In a magnetic field $B$, the Dirac electrons of a graphene sheet have squared energies $\varepsilon^2=n\Delta$, with $n=0,1,2,\dots$ and $\Delta\propto B$. Take them as non-interacting, without spin splitting or disorder, at temperature $T$ and with the chemical potential $\mu$ at the Dirac point. Let $F$ be the grand potential of a pair of states at $\pm\varepsilon$. Without the field, $F$ is integrated over $\varepsilon^2$; with it, $F$ is sampled at the levels. The orbital response is the difference between the two.

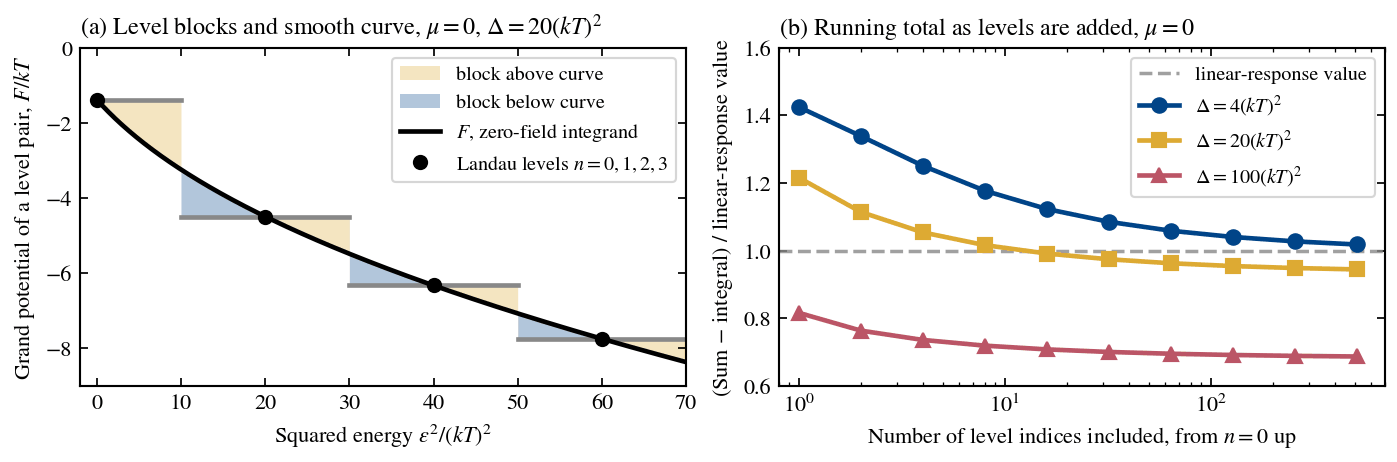

Begin with the black curve in (a), the zero-field integrand. The field replaces it by blocks, each of width $\Delta$ and as high as the curve at its level. The exception is $n=0$: it holds one state instead of a pair, so its block has half the width and extends to one side only. The shaded area, counted positive where the block lies above the curve and divided by $\Delta$, is the sum minus the integral.

The first block has no blue patch to offset its yellow one. Treat that patch as a triangle: its base is 10 and its height about 1.8, so its area is about 9. Dividing by 20 gives 0.45. Linear response predicts $\Delta/48(kT)^2=0.42$ for the whole sum, so the zero-energy level alone supplies about 1.1 times the expected total. The curve sags below the triangle's straight edge, which lifts the ratio to the first yellow square in (b).

Now compare the two patches of the block centred at 20. The larger one fixes the sign of that level's contribution. Since $F$ bends the same way everywhere, all later levels share this sign, and each curve in (b) keeps moving in one direction as they are added.

The weak-field limit gives the exact shares. $F/kT$ leaves the origin with slope $-1/4$ in the units of (a), so with $r=\Delta/(kT)^2$ the first block contributes

$$\frac{1}{r}\cdot\frac12\cdot\frac r2\cdot\frac r8=\frac{r}{32},$$

which is $3/2$ of $r/48$. The higher levels together must therefore contribute $-1/2$. The total is positive: the field raises the grand potential, and the sheet is diamagnetic. The zero-energy level causes this, and the others weaken it.

The three curves in (b) show how this balance changes with field. For $\Delta=20(kT)^2$ the first marker is already some 0.3 below $3/2$, because $F$ bends noticeably within the first block. Yet the curve ends only about 0.05 below 1, since the higher levels now take back less as well. The two changes nearly compensate, and the linear result outlasts the approximation made for each part. At $\Delta=100(kT)^2$ the compensation falls short: even the first marker, before anything is taken back, lies below the dashed line.